# Why does the Wannier spread have a gauge-invariant part, and how does the Chern number bound it?

## Question

I want to describe a moiré Chern band of twisted MoTe₂, with a period of 5 nm, in terms of Wannier functions. I have read three statements about the Marzari–Vanderbilt spread $\Omega$:

- It splits as $\Omega=\Omega_I+\tilde\Omega$, where $\Omega_I$ is the zone average of the trace of the quantum metric and $\tilde\Omega\ge 0$ depends on the gauge.
- In one dimension the eigenstates of $PxP$ have $\Omega=\Omega_I$.
- In two dimensions $\Omega_I\ge A_{\rm cell}|C|/2\pi$, with $C$ the Chern number.

How do these follow from the definitions? What does the third one mean, if a nonzero Chern number obstructs localized Wannier functions in the first place? And how large are these quantities for a moiré cell of this size?

## Answer

### 1. Premises and conventions

**Premise 1.** The single-particle Hamiltonian is periodic on an infinite lattice in $D$ dimensions, with lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ and cell volume $V_c$. Bloch states are $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with $u_{n\mathbf k}$ cell-periodic and normalized on one cell. Inner products include a sum over spin or layer components. In a tight-binding model, integrals over $\mathbf r$ are sums over sites and the position operator is diagonal in the sites.

**Premise 2.** A group of $J$ bands is separated from all other bands by a gap at every $\mathbf k$, and its projector

$$P_{\mathbf k}=\sum_{n=1}^J|u_{n\mathbf k}\rangle\langle u_{n\mathbf k}|,\qquad Q_{\mathbf k}=1-P_{\mathbf k},$$

is a smooth function of $\mathbf k$. Since $\mathbf k$ and $\mathbf k+\mathbf G$ label the same Bloch states,

$$P_{\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}\,P_{\mathbf k}\,e^{i\mathbf G\cdot\mathbf r}.\tag{1}$$

A *gauge* is a choice of orthonormal basis $u_{n\mathbf k}$ in the range of $P_{\mathbf k}$; its members need not be energy eigenstates. Call a gauge *regular* if it is smooth in $\mathbf k$ and obeys $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$. Sections 2 and 3 assume a regular gauge. Section 5 constructs one for $D=1$, and section 7 shows that none exists when $C\neq0$.

I write $\partial_\mu=\partial/\partial k_\mu$, use $\mathrm{Tr}$ for traces over states and $\mathrm{tr}$ for traces over Cartesian indices, and denote the Brillouin-zone average by a bar:

$$\overline{X}=\frac{V_c}{(2\pi)^D}\int_{\rm BZ}d^Dk\;X(\mathbf k).$$

### 2. Position in the Bloch representation

Write a square-integrable function as $f(\mathbf r)=\overline{e^{i\mathbf k\cdot\mathbf r}f_{\mathbf k}(\mathbf r)}$, where the *Bloch component* $f_{\mathbf k}$ is cell-periodic and $e^{i\mathbf k\cdot\mathbf r}f_{\mathbf k}$ is periodic in $\mathbf k$. For $\mathbf r$ in one cell, the values $f(\mathbf r+\mathbf R)$ are the Fourier coefficients of this periodic function of $\mathbf k$. Apply Parseval's theorem to the sum over $\mathbf R$ and integrate over the cell. For two such functions this gives

$$\int d^Dr\;f^*h=\overline{\langle f_{\mathbf k}|h_{\mathbf k}\rangle}.\tag{2}$$

Next use $r_\mu e^{i\mathbf k\cdot\mathbf r}=-i\partial_\mu e^{i\mathbf k\cdot\mathbf r}$ and integrate by parts in $\mathbf k$. The boundary terms on opposite faces of the zone cancel by periodicity, so for smooth $f_{\mathbf k}$

$$(r_\mu f)_{\mathbf k}=i\,\partial_\mu f_{\mathbf k}.\tag{3}$$

The Wannier functions are

$$|\mathbf Rn\rangle=\overline{e^{-i\mathbf k\cdot\mathbf R}\,\psi_{n\mathbf k}},$$

with Bloch components $e^{-i\mathbf k\cdot\mathbf R}u_{n\mathbf k}$. By (2) they are orthonormal. Let $P$ be the operator that acts on Bloch components as $P_{\mathbf k}$. A function in its range has $f_{\mathbf k}=\sum_n\alpha_n(\mathbf k)u_{n\mathbf k}$ with periodic $\alpha_n$, and expanding the $\alpha_n$ in Fourier series shows that the Wannier functions span that range.

Define the Berry connection

$$\mathcal A^\mu_{mn}=i\langle u_{m\mathbf k}|\partial_\mu u_{n\mathbf k}\rangle .$$

Differentiating $\langle u_m|u_n\rangle=\delta_{mn}$ shows that it is a Hermitian matrix. In a regular gauge it is periodic in $\mathbf k$, because $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$ and the prefactor does not depend on $\mathbf k$. Equations (2) and (3) now give the centre and the second moment of a Wannier function:

$$c_{n\mu}\equiv\langle\mathbf 0n|r_\mu|\mathbf 0n\rangle=\overline{\mathcal A^\mu_{nn}},\qquad \langle\mathbf 0n|r^2|\mathbf 0n\rangle=\sum_\mu\overline{\|\partial_\mu u_n\|^2}.\tag{4}$$

### 3. Splitting the spread

The Marzari–Vanderbilt spread is the summed variance of the $J$ functions of one cell,

$$\Omega=\sum_n\Big[\langle\mathbf 0n|r^2|\mathbf 0n\rangle-|\mathbf c_n|^2\Big].$$

Resolve the derivative of $u_n$ into a part inside the band group and a part outside it:

$$i\partial_\mu u_n=\sum_m u_m\,\mathcal A^\mu_{mn}+iQ_{\mathbf k}\partial_\mu u_n .$$

The two parts are orthogonal, so

$$\|\partial_\mu u_n\|^2=\sum_m|\mathcal A^\mu_{mn}|^2+\|Q_{\mathbf k}\partial_\mu u_n\|^2.\tag{5}$$

The outside parts define the quantum geometric tensor and its real part, the quantum metric:

$$T_{\mu\nu}=\sum_n\langle\partial_\mu u_n|Q_{\mathbf k}|\partial_\nu u_n\rangle,\qquad g_{\mu\nu}=\mathrm{Re}\,T_{\mu\nu}.\tag{6}$$

The last term of (5), summed over $n$ and $\mu$, is $\mathrm{tr}\,g$. In the first term, the diagonal element $\mathcal A^\mu_{nn}$ is real and has the average $c_{n\mu}$, so that

$$\overline{(\mathcal A^\mu_{nn})^2}-c_{n\mu}^2=\overline{(\mathcal A^\mu_{nn}-c_{n\mu})^2}.$$

Inserting (4) and (5) into the spread therefore gives

$$\boxed{\;\Omega=\Omega_I+\tilde\Omega,\qquad \Omega_I=\overline{\mathrm{tr}\,g},\qquad \tilde\Omega=\sum_{\mu,m,n}\overline{\big|\mathcal A^\mu_{mn}-c_{n\mu}\delta_{mn}\big|^2}\;\ge0.\;}\tag{7}$$

The second part has a real-space form. By (3), the function $(Pr_\mu P-c_{n\mu})|\mathbf 0n\rangle$ has the Bloch component $\sum_m u_m(\mathcal A^\mu_{mn}-c_{n\mu}\delta_{mn})$. Taking its norm with (2),

$$\tilde\Omega=\sum_{\mu,n}\big\|(Pr_\mu P-c_{n\mu})|\mathbf 0n\rangle\big\|^2.\tag{8}$$

Hence $\Omega=\Omega_I$ if and only if each Wannier function is an eigenfunction of every component of the projected position operator.

### 4. Which part depends on the gauge

Differentiating $P_{\mathbf k}u_n=u_n$ gives $(\partial_\mu P_{\mathbf k})u_n=Q_{\mathbf k}\partial_\mu u_n$. Put this into (6), using $Q_{\mathbf k}^2=Q_{\mathbf k}$:

$$T_{\mu\nu}=\mathrm{Tr}\big(P_{\mathbf k}\,\partial_\mu P_{\mathbf k}\,\partial_\nu P_{\mathbf k}\big),\qquad g_{\mu\nu}=\tfrac12\mathrm{Tr}\big(\partial_\mu P_{\mathbf k}\,\partial_\nu P_{\mathbf k}\big).\tag{9}$$

The second form follows by adding the complex conjugate of the first and using $P_{\mathbf k}\,\partial_\mu P_{\mathbf k}+(\partial_\mu P_{\mathbf k})P_{\mathbf k}=\partial_\mu P_{\mathbf k}$, the derivative of $P_{\mathbf k}^2=P_{\mathbf k}$.

No basis appears in (9), so $\Omega_I$ is gauge invariant. By (1), $T_{\mu\nu}$ is periodic in $\mathbf k$, and by premise 2 it is smooth. Equation (9) thus defines a finite $\Omega_I$ whether or not a regular gauge exists.

Under a change of basis $u_n\to\sum_m u_mU_{mn}(\mathbf k)$ with unitary $U$, the connection becomes $U^\dagger\mathcal A^\mu U+iU^\dagger\partial_\mu U$. For one band and $U=e^{i\chi}$ this is $\mathcal A^\mu-\partial_\mu\chi$, and $\tilde\Omega$ is the variance of the connection over the zone. For example, on a chain of period $a$, start from a constant connection and take $\chi=\beta\sin ka$. Then $\tilde\Omega$ rises from zero to $\beta^2a^2/2$, while $\Omega_I$ stays the same.

### 5. One dimension: the eigenstates of $PxP$

Let the period be $a$, put $G=2\pi/a$, and let a prime denote $d/dk$. According to (7), we need a regular gauge in which $\mathcal A$ is constant and diagonal. It can be built in three steps.

**Parallel transport.** Choose an orthonormal basis $v_{n0}$ of the range of $P_0$, and solve for all real $k$

$$v_{nk}'=L_k\,v_{nk},\qquad L_k=P_k'P_k-P_kP_k'.\tag{10}$$

The generator $L_k$ is anti-Hermitian, so the $v_{nk}$ stay orthonormal. Multiplying $P_k'=P_k'P_k+P_kP_k'$ by $P_k$ gives $P_kP_k'P_k=0$, from which

$$L_kP_k-P_kL_k=P_k',\qquad P_kL_kP_k=0 .$$

The first relation implies $(P_kv-v)'=L_k(P_kv-v)$. Since $P_kv-v$ vanishes at $k=0$, it vanishes for all $k$, and the $v_{nk}$ remain in the range of $P_k$. The second relation then gives $\langle v_{mk}|v_{nk}'\rangle=0$: this basis has zero connection.

**The mismatch across the zone.** By (1), $L_{k+G}=e^{-iGx}L_ke^{iGx}$. The functions $e^{iGx}v_{n,k+G}$ therefore solve (10) as well, and they form an orthonormal basis of the range of $P_k$. Solutions of (10) are fixed by their initial values, so

$$e^{iGx}v_{n,k+G}=\sum_m v_{mk}W_{mn}$$

with a unitary matrix $W$ that is independent of $k$, the Wilson loop. Choose the initial basis to diagonalize $W$, and write its eigenvalues as $e^{iGx_n}$. This defines real numbers $x_n$ modulo $a$.

**Removing the mismatch.** Set

$$u_{nk}=e^{-ikx_n}v_{nk}.$$

On shifting $k$ by $G$, the new factor $e^{-iGx_n}$ cancels the eigenvalue of $W$, leaving $u_{n,k+G}=e^{-iGx}u_{nk}$. The gauge is regular, and its connection is

$$\mathcal A_{mn}=x_n\,\delta_{mn}.$$

Thus $c_n=x_n$, and (7) gives $\tilde\Omega=0$. Applying $P_k\,i\partial_k$ to the Bloch component $e^{-ikR}u_{nk}$ multiplies it by $R+x_n$, so

$$\boxed{\;PxP\,|Rn\rangle=(R+x_n)\,|Rn\rangle,\qquad \Omega=\Omega_I.\;}\tag{11}$$

These functions span the range of $P$, so they are a complete set of eigenstates of $PxP$ in the band group. Because $\tilde\Omega\ge0$ in every regular gauge, $\Omega_I$ is the minimum of the spread in one dimension.

### 6. Two dimensions: the Chern bound

Now $V_c=A_{\rm cell}$. A smooth basis exists near any given $\mathbf k$: project a fixed basis with $P_{\mathbf k}$ and orthonormalize it. In such a basis define the Berry curvature of the band group,

$$F=\partial_x\mathrm{Tr}\,\mathcal A^y-\partial_y\mathrm{Tr}\,\mathcal A^x=-2\,\mathrm{Im}\sum_n\langle\partial_xu_n|\partial_yu_n\rangle .$$

Insert $1=P_{\mathbf k}+Q_{\mathbf k}$ in the last inner product. The $P_{\mathbf k}$ term is $\mathrm{Tr}(\mathcal A^x\mathcal A^y)$, which is real because both matrices are Hermitian. What remains is

$$F=-2\,\mathrm{Im}\,T_{xy},\tag{12}$$

so $F$ is gauge invariant and periodic. By Chern's theorem, for a smooth projector obeying (1) the number

$$C=\frac1{2\pi}\int_{\rm BZ}F\,d^2k$$

is an integer. In terms of the zone average, $\overline F=A_{\rm cell}C/2\pi$.

For $s=\pm1$, expand the following sum of squared norms, using $T_{yx}=T_{xy}^*$ and (12):

$$\sum_n\big\|Q_{\mathbf k}(\partial_x-is\,\partial_y)u_n\big\|^2=T_{xx}+T_{yy}-is\,(T_{xy}-T_{yx})=\mathrm{tr}\,g-sF.\tag{13}$$

The left side is non-negative for both signs, so $\mathrm{tr}\,g\ge|F|$ at each $\mathbf k$. Choose $s$ such that $sC=|C|$ and average (13) over the zone:

$$\boxed{\;\Omega_I=\frac{A_{\rm cell}|C|}{2\pi}+\sum_n\overline{\big\|Q_{\mathbf k}(\partial_x-is\,\partial_y)u_n\big\|^2}\;\ge\;\frac{A_{\rm cell}|C|}{2\pi}.\;}\tag{14}$$

The averaged quantity is continuous and non-negative. Equality therefore holds if and only if $\mathrm{tr}\,g=sF$ throughout the zone. The derivation of (14) used premises 1 and 2 and needed no regular gauge.

### 7. What the bound means when $C\ne0$

**There is no regular gauge.** In a regular gauge $\mathrm{Tr}\,\mathcal A^\mu$ is smooth and periodic. By Stokes' theorem its curl integrates to zero over the zone, which forces $C=0$.

**Point singularities make the spread infinite.** Take one band and a periodic gauge that is smooth apart from finitely many points $\mathbf k_j$. In polar coordinates $(\rho,\vartheta)$ about $\mathbf k_j$, let it be a smooth basis vector times $e^{i(q_j\vartheta+\chi)}$, with $q_j$ an integer and $\chi$ single-valued with bounded gradient. Then

$$\boldsymbol{\mathcal A}=-q_j\nabla_{\mathbf k}\vartheta+O(1),\qquad |\boldsymbol{\mathcal A}|^2=\frac{q_j^2}{\rho^2}+O(1/\rho).$$

Cut out a disc of radius $\rho_0$ around each point. The counterclockwise circulation of $\boldsymbol{\mathcal A}$ around the disc tends to $-2\pi q_j$ as $\rho_0\to0$. In Stokes' theorem for the rest of the zone these circles are traversed clockwise, so

$$\sum_jq_j=C .$$

For $C\ne0$ at least one $q_j$ is nonzero. Integrating $q_j^2/\rho^2$ with the measure $2\pi\rho\,d\rho$ from $\rho_0$ to a fixed radius $\rho_1$, the part of $\tilde\Omega$ that comes from outside the discs is

$$\tilde\Omega(\rho_0)=\frac{A_{\rm cell}}{2\pi}\sum_jq_j^2\,\ln\frac{\rho_1}{\rho_0}+O(1).\tag{15}$$

Equation (3) continues to hold, since the boundary terms on the circles are of order $\rho_0$. The divergence of (15) as $\rho_0\to0$ therefore means, by (2), that the Wannier function has an infinite second moment. The divergence lies in $\tilde\Omega$, and $\Omega_I$ stays finite.

**$\Omega_I$ measures the range of the projector.** The kernel of $P$, which is the one-particle density matrix of the filled band group, is

$$P(\mathbf r,\mathbf r')=\overline{e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}P_{\mathbf k}(\mathbf r,\mathbf r')}.$$

The averaged expression is periodic in $\mathbf k$ by (1). As in (3), multiplication by $(\mathbf r-\mathbf r')_\mu$ then replaces $P_{\mathbf k}$ by $i\partial_\mu P_{\mathbf k}$. Apply (2) to the variable $\mathbf r$, integrate $\mathbf r'$ over one cell, and compare with (9):

$$\Omega_I=\frac12\int_{\rm cell}d^Dr'\int d^Dr\;|\mathbf r-\mathbf r'|^2\,|P(\mathbf r,\mathbf r')|^2.\tag{16}$$

The same double integral of $|P(\mathbf r,\mathbf r')|^2$ alone equals $\overline{\mathrm{Tr}\,P_{\mathbf k}}=J$. So $2\Omega_I/J$ is the mean square separation of $\mathbf r$ and $\mathbf r'$ with weight $|P|^2$, and (14) says that this separation is at least $A_{\rm cell}|C|/\pi J$.

### 8. Numerical illustration: a moiré Chern band

Take a triangular moiré lattice with period $a$ = 5 nm. Its cell area is $A_{\rm cell}=\sqrt3a^2/2$ = 21.7 nm². By (14), any isolated band with $|C|=1$ on this lattice has $\Omega_I$ of at least 3.45 nm².

To evaluate $\Omega_I$ itself, represent one spin and valley sector of the twisted bilayer by an assumed Haldane model: two point-like orbitals per cell on a honeycomb lattice, with nearest-neighbour hopping $t>0$ and imaginary second-neighbour hopping of magnitude $\lambda t$. I assume $\lambda$ = 0.2. The values that follow belong to this model and are not material data for MoTe₂.

The vectors from a site of the second sublattice to its neighbours on the first are $\boldsymbol\delta_1=a(0,1/\sqrt3)$ and $\boldsymbol\delta_{2,3}=a(\mp1/2,-1/(2\sqrt3))$. The second-neighbour vectors are $\mathbf a_1=a(1,0)$ and $\mathbf a_{2,3}=a(-1/2,\pm\sqrt3/2)$. With the Pauli matrices $\boldsymbol\sigma$ acting on the sublattice index, the Hamiltonian for $u_{\mathbf k}$ is $t\,\mathbf d\cdot\boldsymbol\sigma$, where

$$\mathbf d=\Big(\sum_j\cos\mathbf k\cdot\boldsymbol\delta_j,\;\sum_j\sin\mathbf k\cdot\boldsymbol\delta_j,\;-2\lambda\sum_j\sin\mathbf k\cdot\mathbf a_j\Big).$$

The phases contain the orbital positions, as (1) requires. The sum $d_x+id_y$ of three unit phasors vanishes when they are $2\pi/3$ apart, that is, at the zone corners. There $|d_z|=3\sqrt3\lambda$, so the gap is open everywhere and premise 2 holds.

The upper band has $P_{\mathbf k}=(1+\hat{\mathbf d}\cdot\boldsymbol\sigma)/2$ with $\hat{\mathbf d}=\mathbf d/|\mathbf d|$. The Pauli traces in (9) give $4T_{\mu\nu}=\partial_\mu\hat{\mathbf d}\cdot\partial_\nu\hat{\mathbf d}+i\,\hat{\mathbf d}\cdot(\partial_\mu\hat{\mathbf d}\times\partial_\nu\hat{\mathbf d})$, and hence

$$\mathrm{tr}\,g=\sum_\mu\frac{|\mathbf d|^2|\partial_\mu\mathbf d|^2-(\mathbf d\cdot\partial_\mu\mathbf d)^2}{4|\mathbf d|^4},\qquad F=-\frac{\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)}{2|\mathbf d|^3}.\tag{17}$$

At the corner $\mathbf k_K=(4\pi/3a,0)$ one has $\mathbf d=(0,0,3\sqrt3\lambda)$, $\partial_x\mathbf d=(-\sqrt3a/2,0,0)$ and $\partial_y\mathbf d=(0,\sqrt3a/2,0)$. Then $\mathrm{tr}\,g=F=a^2/(72\lambda^2)$, and the local inequality is saturated.

At the edge midpoint $\mathbf k_M=(0,2\pi/(\sqrt3a))$ one has $\mathbf d=(1/2,-\sqrt3/2,0)$, $\partial_x\mathbf d=(0,0,-4\lambda a)$ and $\partial_y\mathbf d=(-a,-a/\sqrt3,0)$. Then $\mathrm{tr}\,g=(1/3+4\lambda^2)a^2$ and $F=4\lambda a^2/\sqrt3$. Their difference, $(2\lambda-1/\sqrt3)^2a^2$ = 0.786 nm², is positive, so this band lies strictly above the bound.

The plot below shows $\mathrm{tr}\,g$, $F$ and their difference from (17) for $a$ = 5 nm and $\lambda$ = 0.2, along the line $k_y=0$ from the zone centre through the corner $\mathbf k_K$ to an edge midpoint at $k_x=2\pi/a$. The metric follows the curvature closely and never falls below it. The two touch at the zone centre, where both vanish, and at the corner; the small difference elsewhere, averaged over the whole zone, is the remainder in (14).

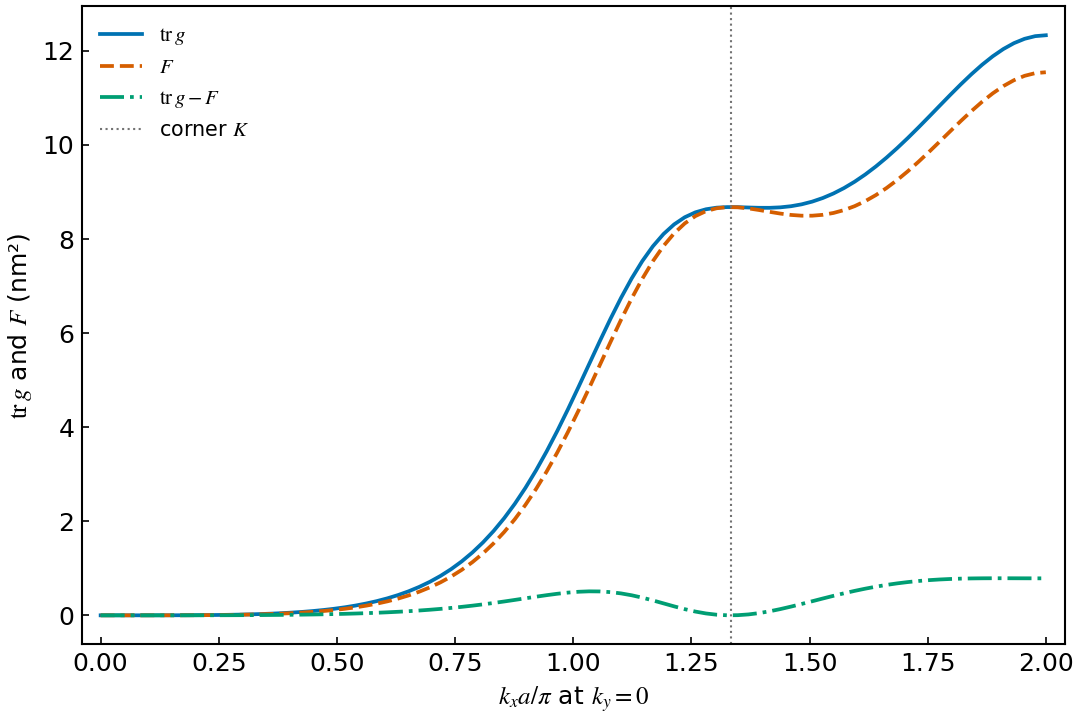

Averaging (17) on a uniform grid of 24 × 24 points in the reciprocal cell gives:

| Quantity | Value |
|---|---|
| $C=2\pi\overline F/A_{\rm cell}$ | 1.000 |
| Lower bound $A_{\rm cell}/2\pi$ | 3.45 nm² |
| $\Omega_I=\overline{\mathrm{tr}\,g}$ | 3.67 nm² |
| Remainder $\overline{\mathrm{tr}\,g-F}$ in (14) | 0.22 nm² |

For a gauge, put the second sublattice at the origin and normalize the eigenvector $(d_x-id_y,\;|\mathbf d|-d_z)$. This choice is periodic, and smooth except at $\mathbf k_K$, where both components vanish. Near that point $d_x-id_y\approx-(\sqrt3a/2)\rho e^{i\vartheta}$, so there is one singularity, with $q=1=C$. By (15), for small $\rho_0$ each tenfold reduction of $\rho_0$ adds $(A_{\rm cell}/2\pi)\ln10$ = 7.93 nm² to $\tilde\Omega$, without limit.

The gauge-invariant part of the model band exceeds its Chern bound by 6.4 %. By (16), its density matrix has a root-mean-square range $\sqrt{2\Omega_I}$ = 2.71 nm, compared with the least value of 2.63 nm that (14) allows for $|C|=1$ at this period.